\section*{Defocus phase and three-beam depth of focus}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The image space is a uniform, lossless medium of real refractive index $n\ge 1$. The vacuum wavelength is $\lambda$. The optical axis is $z$, and light travels towards $+z$.
\item The time factor is $e^{-i\omega t}$, so a wave advancing towards $+z$ carries $e^{+ik_z z}$ with $k_z>0$.
\item The object is a grating with lines along $y$. Its image has pitch $p$ along $x$. The electric field points along $y$ and does not depend on $y$. It is then one scalar function $E(x,z)$, and the image intensity is taken as $|E|^2$.
\item Illumination is coherent and on axis. The pupil passes the diffraction orders $0$ and $\pm1$ and no others.
\item The lens is free of aberrations for the medium in use: at $z=0$ the orders have the phases set by the object. Defocus $d$ means that the image is read in the plane $z=d$. Reflection from the wafer is left out of the model.
\item The numerical aperture is $\mathrm{NA}=n\sin\theta_{\max}$, where $\theta_{\max}$ is the steepest angle that the pupil passes, measured from the axis inside the medium.
\end{itemize}

Depth of focus is the full length of an interval in $d$, not the half-length $\pm d$. Its criterion is stated in Section 4.

\subsection*{2. Propagation of one order}

In the medium the field obeys the Helmholtz equation
\begin{equation}
\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+\left(\frac{2\pi n}{\lambda}\right)^2E=0 .
\label{helm}
\end{equation}
One order has a transverse spatial frequency $f$, in cycles per length. Insert $E=g(z)\,e^{2\pi i f x}$:
\begin{equation}
g''(z)+4\pi^2\gamma^2 g(z)=0,\qquad
\gamma(f)=\sqrt{\frac{n^2}{\lambda^2}-f^2}.
\label{gamma}
\end{equation}
For $|f|<n/\lambda$ the root $\gamma$ is real and positive. The two solutions are $e^{\pm2\pi i\gamma z}$. The plus sign belongs to light travelling towards $+z$, hence
\begin{equation}
g(d)=g(0)\,e^{2\pi i\gamma(f)d}.
\label{prop}
\end{equation}

The wave vector has components $2\pi f$ and $2\pi\gamma$, and length $2\pi n/\lambda$. Its angle $\theta$ to the axis therefore satisfies
\begin{equation}
\sin\theta=\frac{\lambda|f|}{n},\qquad
\cos\theta=\frac{\lambda\gamma}{n}=\sqrt{1-\left(\frac{\lambda f}{n}\right)^2}.
\label{angle}
\end{equation}

\subsection*{3. The defocus phase}

The axial order has $f=0$ and $\gamma(0)=n/\lambda$. A phase common to all orders drops out of $|E|^2$, so the axial order serves as reference. Divide the propagation factor of order $f$ by that of the axial order:
\begin{equation}
\frac{e^{2\pi i\gamma(f)d}}{e^{2\pi i n d/\lambda}}=e^{-i\Phi},
\end{equation}
\begin{equation}
\boxed{\;\Phi(f,d)=\frac{2\pi n d}{\lambda}\left[1-\sqrt{1-\left(\frac{\lambda f}{n}\right)^2}\,\right]
=\frac{2\pi n d}{\lambda}\,(1-\cos\theta)\;}
\label{phase}
\end{equation}
For $d>0$ the tilted order leads the axial one by $\Phi$. With the opposite time convention both exponents change sign, and $\Phi$ keeps its meaning as a lead.

No small-angle step has been used. To compare with the quadratic form, multiply and divide by $1+\cos\theta$:
\begin{equation}
1-\cos\theta=\frac{\sin^2\theta}{1+\cos\theta}
=\frac{\sin^2\theta}{2\cos^2(\theta/2)} .
\label{half}
\end{equation}
The paraxial phase replaces $1-\cos\theta$ by $\tfrac12\sin^2\theta$:
\begin{equation}
\Phi_{\rm par}=\frac{\pi\lambda f^2 d}{n},\qquad
\Phi=\frac{\Phi_{\rm par}}{\cos^2(\theta/2)} .
\label{par}
\end{equation}
Since $\cos^2(\theta/2)<1$ for $\theta>0$, the quadratic form understates the magnitude of the phase at every nonzero angle and defocus.

\subsection*{4. Three-beam image through focus}

The orders $\pm1$ have $f=\pm1/p$. By \eqref{phase} both acquire the same lead $\Phi$, because $\Phi$ depends on $f^2$. Let the zeroth order have amplitude $a_0>0$ and each first order $a_1e^{i\beta}$ with $a_1>0$. The angle $\beta$ is a phase between first and zeroth orders that the object may impart. Up to a common phase factor,
\begin{align}
E(x,d)&=a_0+a_1e^{i(\beta-\Phi)}\left(e^{2\pi i x/p}+e^{-2\pi i x/p}\right)\nonumber\\
&=a_0+2a_1e^{i(\beta-\Phi)}\cos\frac{2\pi x}{p}.
\label{field}
\end{align}
Take the squared modulus, and use $2\cos^2u=1+\cos2u$:
\begin{align}
|E|^2={}&a_0^2+2a_1^2
+4a_0a_1\cos(\Phi-\beta)\cos\frac{2\pi x}{p}\nonumber\\
&+2a_1^2\cos\frac{4\pi x}{p}.
\label{intensity}
\end{align}

The three parts behave differently:
\begin{itemize}
\item The mean, $a_0^2+2a_1^2$, does not depend on $d$.
\item The second harmonic comes from the beat of $+1$ with $-1$. These orders have equal $\gamma$, so it does not depend on $d$ either.
\item The fundamental comes from the beat of $0$ with $\pm1$. It carries all the defocus dependence, through $\cos(\Phi-\beta)$.
\end{itemize}

The fundamental is what separates a line from a space. At $x=0$ and $x=p/2$ the other two parts are equal, so
\begin{equation}
|E(0,d)|^2-|E(p/2,d)|^2=8a_0a_1\cos(\Phi-\beta).
\label{diff}
\end{equation}
When the cosine vanishes, the image has period $p/2$ and the difference is lost. Beyond that plane the difference has the opposite sign: bright and dark exchange places.

\paragraph{Criterion.} Take $\beta=0$ first. The three-beam depth of focus $D$ is the distance between the two zeros of the fundamental that lie nearest to $d=0$. They occur at $\Phi=\pm\pi/2$. By \eqref{phase},
\begin{equation}
d_\pm=\pm\frac{\lambda}{4n(1-\cos\theta)},\qquad D=d_+-d_- ,
\end{equation}
and with $1-\cos\theta=2\sin^2(\theta/2)$,
\begin{equation}
\boxed{\;D=\frac{\lambda}{2n(1-\cos\theta)}=\frac{\lambda}{4n\sin^2(\theta/2)},\qquad
n\sin\theta=\frac{\lambda}{p}\;}
\label{dof}
\end{equation}
The amplitudes $a_0$ and $a_1$ have cancelled. In terms of $D$ the phase is $\Phi=\pi d/D$.

\paragraph{A stricter criterion.} Require the fundamental to keep at least a fraction $\kappa$ of its focal value, with $0<\kappa<1$. The interval around $d=0$ is set by $\cos(\pi d/D)\ge\kappa$, that is $|d|\le (D/\pi)\arccos\kappa$. Its full length is
\begin{equation}
D_\kappa=\frac{2\arccos\kappa}{\pi}\,D .
\label{kappa}
\end{equation}
The prefactor contains neither $n$, $\lambda$ nor $\theta$. Every ratio of depths derived below therefore holds for any fixed $\kappa$, and in this sense \eqref{dof} is a scaling law.

\paragraph{A phase from the object.} For $\beta\ne0$ the fundamental is proportional to $\cos(\pi d/D-\beta)$. Its maximum moves to $d=\beta D/\pi$, and the zeros on either side stay a distance $D$ apart. Such a phase shifts the focus and leaves the depth unchanged.

\subsection*{5. Paraxial limit}

Write $s=\lambda/p=n\sin\theta$. This number is fixed by wavelength and pitch, whatever the medium. Then $n\cos\theta=\sqrt{n^2-s^2}$, and \eqref{dof} becomes
\begin{equation}
D=\frac{\lambda}{2\left(n-\sqrt{n^2-s^2}\right)}
=\frac{\lambda\left(n+\sqrt{n^2-s^2}\right)}{2s^2}.
\label{ds}
\end{equation}
The second form follows on multiplying numerator and denominator by $n+\sqrt{n^2-s^2}$, since $n^2-(n^2-s^2)=s^2$.

As $s\to0$ at fixed $n$, the bracket tends to $2n$. Hence
\begin{equation}
\lim_{s\to0}\frac{s^2D}{\lambda}=n,\qquad
D_{\rm par}=\frac{n\lambda}{s^2}=\frac{np^2}{\lambda}.
\label{limit}
\end{equation}
If the first orders sit at the pupil edge, $s=\mathrm{NA}$ and
\begin{equation}
D_{\rm par}=\frac{n\lambda}{\mathrm{NA}^2}.
\end{equation}
The ratio of the full result to its limit is
\begin{equation}
\frac{D}{D_{\rm par}}=\frac{1+\cos\theta}{2}=\cos^2\frac{\theta}{2}\le1 .
\label{ratio}
\end{equation}
The paraxial formula thus overstates the depth at every nonzero angle, by the factor $1/\cos^2(\theta/2)$.

\paragraph{What the aperture does.} Equation \eqref{ds} contains $\lambda$, $n$ and $p$, but not NA. The aperture decides which orders pass. With all orders present in the object, three beams reach the image when
\begin{equation}
s\le\mathrm{NA}<2s .
\label{window}
\end{equation}
Within this window a change of aperture at fixed pitch leaves $D$ unchanged. A larger aperture reduces the depth when it is used to print a smaller pitch, because $\theta$ then grows.

\subsection*{6. Immersion gain at fixed pitch}

Compare a medium of index $n$ with a gap of index 1, called air here. Wavelength, pitch and criterion are the same. The first orders must propagate in both cases, so $0<s\le1$. The angles differ:
\begin{equation}
\sin\theta_{\rm air}=s,\qquad \sin\theta_n=\frac{s}{n}.
\label{snell}
\end{equation}
The gain is the ratio of the two depths from \eqref{dof}:
\begin{equation}
\boxed{\;G=\frac{D_n}{D_{\rm air}}=\frac{1-\cos\theta_{\rm air}}{n\,(1-\cos\theta_n)}\;}
\label{gain}
\end{equation}

\paragraph{Lower bound.} Apply \eqref{half} to numerator and denominator and insert \eqref{snell}:
\begin{equation}
G=\frac{s^2}{1+\cos\theta_{\rm air}}\cdot\frac{1+\cos\theta_n}{n\,(s/n)^2}
=n\,\frac{1+\cos\theta_n}{1+\cos\theta_{\rm air}} .
\label{gain2}
\end{equation}
For $n\ge1$, \eqref{snell} gives $\theta_n\le\theta_{\rm air}$. The cosine decreases between $0$ and $\pi/2$, so $\cos\theta_n\ge\cos\theta_{\rm air}$, and
\begin{equation}
G\ge n .
\end{equation}
For $n>1$ and $s>0$ the inequality is strict. The value $n$ is the limit $s\to0$, where both cosines tend to 1.

\paragraph{Growth towards small pitch.} Put $r_n=\sqrt{n^2-s^2}$ and $r_1=\sqrt{1-s^2}$. Then \eqref{gain2} reads $G=(n+r_n)/(1+r_1)$. With $dr_n/ds=-s/r_n$ and $dr_1/ds=-s/r_1$,
\begin{equation}
\frac{d\ln G}{ds}=s\left[\frac{1}{r_1(1+r_1)}-\frac{1}{r_n(n+r_n)}\right].
\label{slope}
\end{equation}
For $n>1$ and $0<s<1$ we have $r_n>r_1>0$, so the first fraction is the larger and $G$ increases with $s$. Its end value at $s=1$, where the first orders in air run parallel to the wafer, bounds it from above:
\begin{equation}
n\le G\le n+\sqrt{n^2-1}.
\end{equation}

\paragraph{Fixed pitch against fixed angle.} If $\theta$ is held instead of $p$, \eqref{dof} gives $D\propto1/n$: the depth falls. The pitch $p=\lambda/(n\sin\theta)$ falls by the same factor. Immersion can therefore be spent on depth at a given pitch, or on a smaller pitch at a given angle.

\subsection*{7. Illustration: EUV at NA 0.33 and NA 0.55}

Take $\lambda=13.5$ nm and a vacuum image space, $n=1$. There is no immersion medium, so $G=1$, and the comparison is between two angles. Each lens prints the smallest pitch for which its pupil passes three beams, $p=\lambda/\mathrm{NA}$, so $\sin\theta=\mathrm{NA}$. The object phase is $\beta=0$. The stricter criterion uses $\kappa=0.8$. The last row gives the fundamental relative to its focal value, $\cos(\pi d/D)$, at a defocus $d=15$ nm.

\begin{center}
\begin{tabular}{lcc}
\hline
 & NA 0.33 & NA 0.55\\
\hline
Pitch $p$ (nm) & 40.9 & 24.5\\
Angle $\theta$ (degrees) & 19.3 & 33.4\\
$D$ from \eqref{dof} (nm) & 120 & 40.9\\
$D_{\rm par}=\lambda/\mathrm{NA}^2$ (nm) & 124 & 44.6\\
Excess of $D_{\rm par}$ over $D$ (\%) & 2.9 & 9.0\\
$D_\kappa$ from \eqref{kappa} (nm) & 49.4 & 16.8\\
Relative fundamental at $d$ & 0.924 & 0.408\\
\hline
\end{tabular}
\end{center}

With subscripts 1 and 2 for the smaller and the larger aperture, the ratio of depths is
\begin{equation}
\frac{D_1}{D_2}=\frac{1-\cos\theta_2}{1-\cos\theta_1}
=\left(\frac{\mathrm{NA}_2}{\mathrm{NA}_1}\right)^2\frac{1+\cos\theta_1}{1+\cos\theta_2}.
\end{equation}
Its value is 2.94, against 2.78 from the paraxial formula. The last fraction exceeds 1 because $\theta_2>\theta_1$, so the step to the larger aperture costs more depth than the square of the aperture ratio.

The plot below shows the fundamental relative to its focal value against defocus for the two apertures, each at its own smallest pitch, with $\lambda=13.5$ nm and $\beta=0$. The two zeros nearest to focus lie 120 nm apart at NA 0.33 and 40.9 nm apart at NA 0.55, and just beyond them the negative sign means that bright and dark have exchanged places. The line at $\kappa=0.8$ cuts each central peak over the shorter length $D_\kappa$.

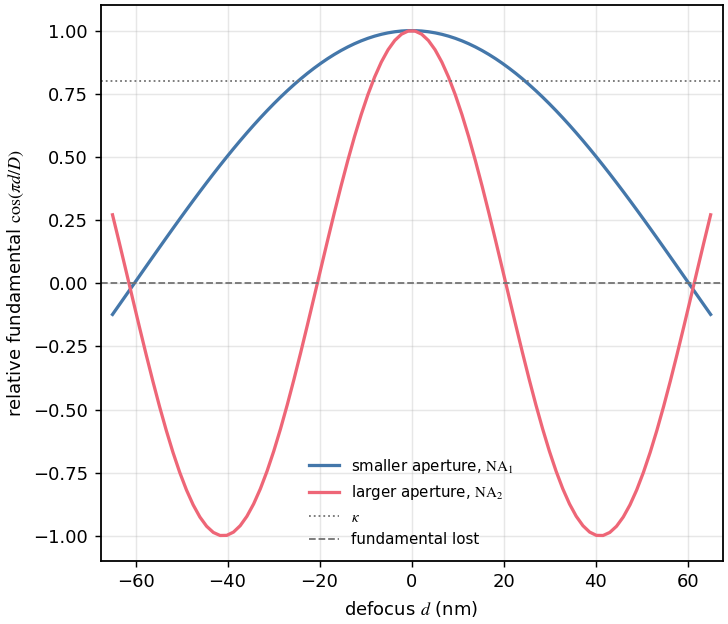

That cost belongs to the smaller pitch. If the NA 0.55 lens prints the 40.9 nm pitch instead, then $s=0.33$ and $2s=0.660$, which lies above 0.55. Condition \eqref{window} holds, three beams form the image, and the depth is again 120 nm.